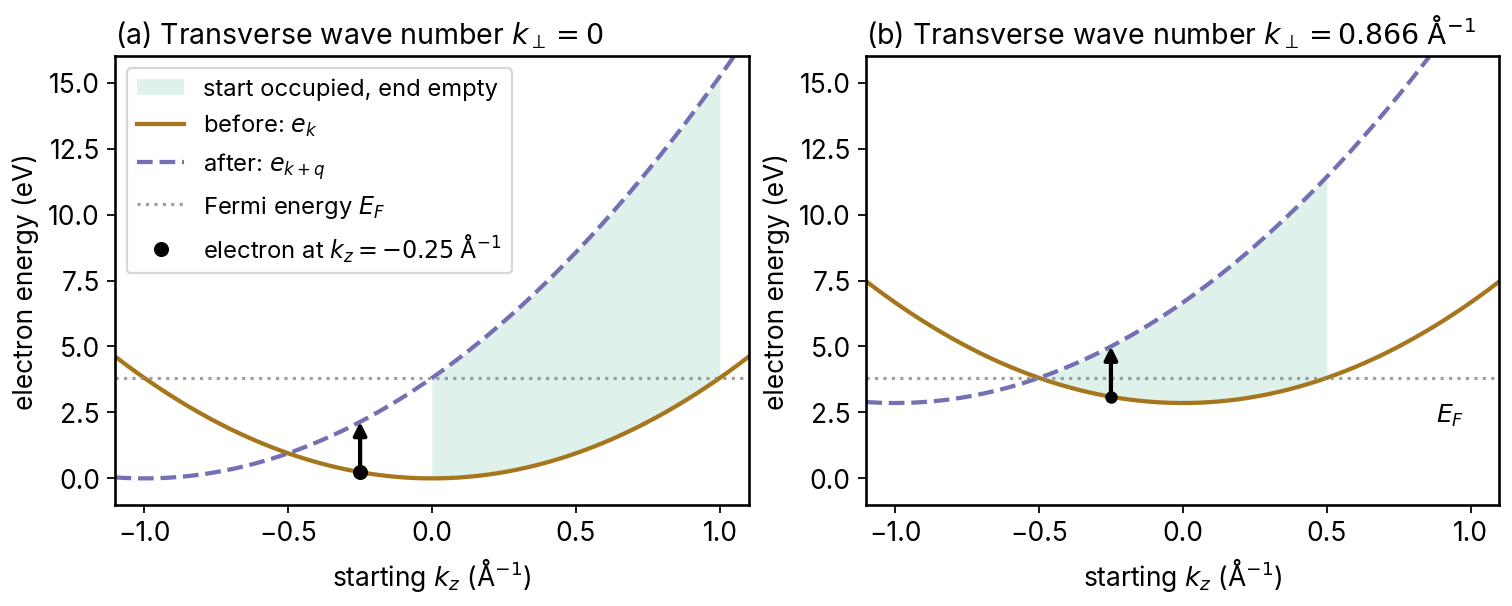

**Figure 1.** One momentum transfer at two transverse wave numbers. Electron energy before (solid) and after (dashed) a wave vector $q=1$ Å$^{-1}$ along $z$ is added, against the starting $k_z$, for a free-electron gas at zero temperature with Fermi wave number $k_F=1$ Å$^{-1}$. (a) $k_\perp=0$; (b) $k_\perp=0.866$ Å$^{-1}$. Shading marks transitions from an occupied to an empty state. The black dot is an electron at $k_z=-0.25$ Å$^{-1}$ and the arrow its change of energy. The legend in (a) applies to both panels.

We follow the electron marked by the dot. In Fig. 1a it starts deep in the Fermi sea, and its arrow ends about 1.7 eV below the dotted line, in a state that is already filled; the Pauli principle forbids the transition. In Fig. 1b the electron has the same $k_z$ but also moves sideways. The arrow has kept its length, because transverse motion adds the same energy, $ck_\perp^2$ with $c=\hbar^2/2m=3.81$ eV Å$^2$, before and after the transfer. Only its position relative to the dotted line has changed, and that decides the electron's fate.

The range of sideways motion that opens the transition can be read from Fig. 1a. The transverse energy must exceed 1.7 eV to lift the arrow's tip above the Fermi energy $E_F$, but must stay below about 3.6 eV, or the starting state would itself be empty. This window is 1.9 eV wide, which is the length $D$ of the arrow. The equality is exact for every starting $k_z$ between the crossing of the two curves and $k_z=0$, where the dashed curve in Fig. 1a meets the dotted line. Farther right, the tip is above $E_F$ even without sideways motion, and the window is narrower than $D$.

This equality controls the static response of the gas, in which each allowed virtual transition counts with weight $1/D$. Towards the crossing the arrow shrinks to nothing and the weight grows without limit. The window closes at the same rate, however. Transverse states fill the $k_\perp$ plane evenly, so a window of width $D$ covers an area $\pi D/c$, and the weighted contribution per unit $k_z$ is proportional to

$$\frac{\pi D}{c}\cdot\frac{1}{D}=\frac{\pi}{c}.$$

It is the same for every starting $k_z$ in this interval. Our electron's slice of the Fermi sea therefore contributes as much as a slice close to the crossing, where transitions cost far less energy but far fewer electrons can make them.